# Leak suppression by a pumped space between two seals

## Problem

A furnace flange carries two concentric seals. Nitrogen at absolute pressure $p_a$ surrounds the flange. The outer seal has leak conductance $C_1$ and separates the nitrogen from the interspace. The inner seal has leak conductance $C_2$ and separates the interspace from the process chamber. A pump removes gas from the interspace at speed $S$.

1. Derive the gas load on the chamber by two different methods, and compare it with the load through the outer seal alone.
2. State what each method assumes.
3. Find the effect of a nonzero chamber pressure.
4. Evaluate the load for a model flange, and find the pumping speed that meets a given limit.

**Conventions.** The gas is ideal and has one temperature $T$ throughout. Gas flow is expressed as throughput $Q$, in units of pressure times volume per time, so the number of molecules passing per unit time is $Q/(k_BT)$. A leak between pressures $p$ and $p'$ carries the net throughput $C(p-p')$, with $C$ independent of pressure. The speed $S$ is defined at the interspace and includes the pumping line, so the pump removes the throughput $Sp_i$ at interspace pressure $p_i$. Outgassing is set to zero. The abbreviation

$$\Sigma = S+C_1+C_2$$

is used throughout. In part 1 the chamber pressure $p_c$ is set to zero.

## Part 1, method A: gas balance in the interspace

Let the interspace have fixed volume $V$. Its gas content, in pressure times volume, is $Vp_i$. This content grows by the flow through the outer seal and falls by the flows to the pump and through the inner seal:

$$V\frac{dp_i}{dt}=C_1(p_a-p_i)-Sp_i-C_2p_i = C_1p_a-\Sigma p_i .$$

With $p_a$ constant, the solution that starts from $p_i(0)$ is

$$p_i(t)=\frac{C_1p_a}{\Sigma}+\left[p_i(0)-\frac{C_1p_a}{\Sigma}\right]e^{-\Sigma t/V}.$$

The bracketed term decays for every starting pressure, because $\Sigma/V$ is positive. The steady interspace pressure is therefore

$$p_i=\frac{C_1p_a}{S+C_1+C_2}.$$

The chamber receives the flow through the inner seal, $Q=C_2p_i$:

$$\boxed{Q=\frac{p_a\,C_1C_2}{S+C_1+C_2}}$$

For the outer seal alone, the inner seal is absent and the interspace pump is off. The outer seal then faces the chamber at zero pressure and passes $Q_1=C_1p_a$. The ratio of the loads is

$$\boxed{\frac{Q}{Q_1}=\frac{C_2}{S+C_1+C_2}}$$

The load with both seals is thus the single-seal load multiplied by this fraction.

**Check with the pump off.** For $S=0$ the load becomes $p_aC_1C_2/(C_1+C_2)$, which is the flow through two conductances in series. The ratio can accordingly be split as

$$\frac{C_2}{\Sigma}=\frac{C_2}{C_1+C_2}\cdot\frac{C_1+C_2}{\Sigma}.$$

The first factor is the effect of adding the second seal, and the second is the effect of pumping between the seals.

## Part 1, method B: the fates of single molecules

This method follows molecules and never solves for the interspace pressure. Molecules are taken to cross the seals independently of one another.

**Entry rate.** If the interspace were empty, the net flow through the outer seal would consist of inward crossings alone, at the number rate

$$\Phi=\frac{C_1p_a}{k_BT}.$$

Since crossings are independent, gas in the interspace leaves this inward rate unchanged.

**Exit rates.** Let the interspace hold $N$ molecules, so that $p_i=Nk_BT/V$. By the same argument, the outward crossings through the outer seal occur at the rate $C_1p_i/(k_BT)=NC_1/V$. Each molecule therefore leaves this way with probability $C_1/V$ per unit time. The corresponding rates are $C_2/V$ for passage into the chamber and $S/V$ for removal by the pump.

**Survival.** The interspace is well mixed, so these rates do not depend on how long a molecule has been there. The probability $P(\tau)$ that a molecule is still in the interspace at time $\tau$ after entry obeys

$$\frac{dP}{d\tau}=-\frac{\Sigma}{V}P,\qquad P(0)=1,\qquad P(\tau)=e^{-\Sigma\tau/V}.$$

**Passage into the chamber.** The probability that a molecule leaves through the inner seal is the integral of its survival probability times the rate of that exit:

$$w_2=\int_0^\infty \frac{C_2}{V}\,e^{-\Sigma\tau/V}\,d\tau=\frac{C_2}{\Sigma}.$$

The same integral gives $C_1/\Sigma$ for return to the outside and $S/\Sigma$ for removal by the pump. The three probabilities add up to 1. A molecule that returns to the outside and later re-enters is counted again in $\Phi$, so each entry has exactly one outcome.

**Load.** In steady operation, molecules reach the chamber at the rate $\Phi w_2$. Multiplication by $k_BT$ converts this rate to throughput:

$$Q=k_BT\,\Phi\,w_2=C_1p_a\,\frac{C_2}{S+C_1+C_2}.$$

This is the result of method A. The factor $C_2/\Sigma$ now has a direct meaning: it is the probability that a molecule which has passed the outer seal ends its stay by entering the chamber.

## Part 2: what each method assumes

Both methods use an ideal gas at one temperature, pressure-independent $C_1$, $C_2$ and $S$, constant outside pressure, zero chamber pressure and no outgassing. They differ in the remaining premises.

| Point | Method A | Method B |
|---|---|---|
| Flow through a seal | Net flow proportional to the pressure difference | Independent crossings in each direction |
| Interspace | One pressure throughout | Same exit rates for every molecule, whatever its age |
| Pump | Net removal $Sp_i$ | Removal at rate $S/V$ per molecule, without return |
| Steady state | Long-time limit of the balance | Constant entry rate, with all earlier entries counted |

Method A needs no statement about the separate inward and outward flows. Method B needs that statement, and in return it gives the probability of each fate.

## Part 3: nonzero chamber pressure

With $p_c>0$, the steady balance of method A reads

$$C_1(p_a-p_i)=Sp_i+C_2(p_i-p_c),\qquad p_i=\frac{C_1p_a+C_2p_c}{\Sigma}.$$

The net load is then

$$Q_{\rm net}=C_2(p_i-p_c)=\frac{C_2\left[C_1p_a-(S+C_1)p_c\right]}{\Sigma}.$$

Method B agrees. The chamber sends the throughput $C_2p_c$ into the interspace, and the fraction $C_2/\Sigma$ of it comes back, so

$$Q_{\rm net}=\frac{C_2}{\Sigma}\left(C_1p_a+C_2p_c\right)-C_2p_c,$$

which is the same expression. Relative to the boxed load, the reduction is

$$\delta=\frac{Q-Q_{\rm net}}{Q}=\frac{(S+C_1)\,p_c}{C_1p_a}.$$

Neglecting the chamber pressure therefore requires $p_c\ll p_aC_1/(S+C_1)$. For $S>0$ this is a stricter condition than $p_c\ll p_a$.

## Part 4: evaluation for a model flange

The outside pressure is 10⁵ Pa. The assumed model parameters are $C_1=$ 0.001 cm³/s, $C_2=$ 0.002 cm³/s and $S=$ 100 cm³/s. The results hold for this model flange.

| Quantity | Value |
|---|---|
| Load through the outer seal alone, $C_1p_a$ | 1.00 × 10⁻⁴ Pa m³/s |
| Load with two seals, pump off | 6.67 × 10⁻⁵ Pa m³/s |
| Load with two seals, pump on | 2.00 × 10⁻⁹ Pa m³/s |
| Interspace pressure, pump on | 1.00 Pa |
| Ratio $C_2/\Sigma$ | 2.00 × 10⁻⁵ |

On average, one in 5.00 × 10⁴ entries through the outer seal ends in the chamber. At a chamber pressure of 0.001 Pa, the relative reduction from part 3 is $\delta=$ 0.00100.

**Required speed.** Let the permitted load be $Q_{\max}=$ 10⁻⁹ Pa m³/s. The load found above exceeds it. Solving the boxed load for the speed gives

$$S=\frac{p_aC_1C_2}{Q_{\max}}-C_1-C_2,$$

which is 200 cm³/s.

Pumping speed $S$ is the horizontal axis of the plot, which shows the boxed load $Q$ at fixed $p_a=$ 10⁵ Pa, $C_1=$ 0.001 cm³/s and $C_2=$ 0.002 cm³/s, with $p_c=0$. The load stays near its pump-off value while $S$ is well below $C_1+C_2=$ 0.00300 cm³/s, and far above this speed it falls as $1/S$. It reaches the permitted load at the required speed.

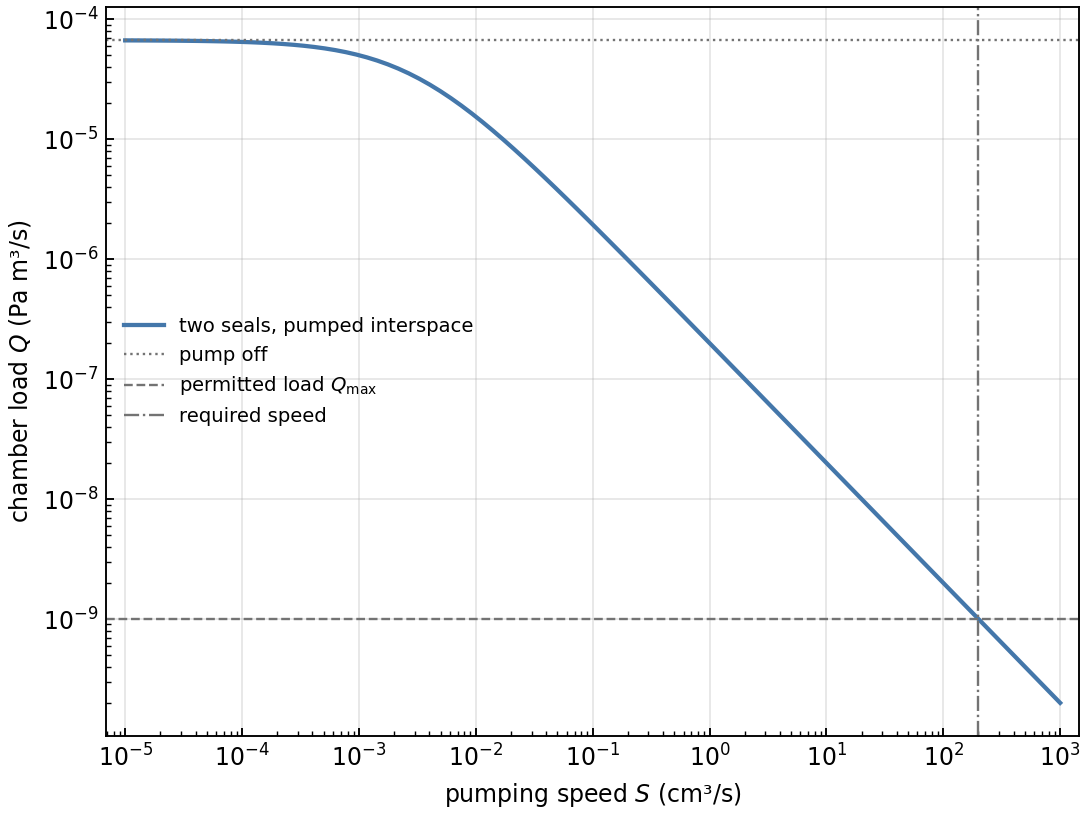

**Order of the seals.** The load $Q$ is unchanged when $C_1$ and $C_2$ are exchanged. The throughput carried by the interspace pump, $Sp_i=SC_1p_a/\Sigma$, is instead proportional to the outer conductance, because $\Sigma$ is also unchanged. Exchanging the two seals of the model flange would multiply the pump's throughput by 2.0 at the same chamber load. Placing the tighter seal outside therefore gives the smaller pump throughput.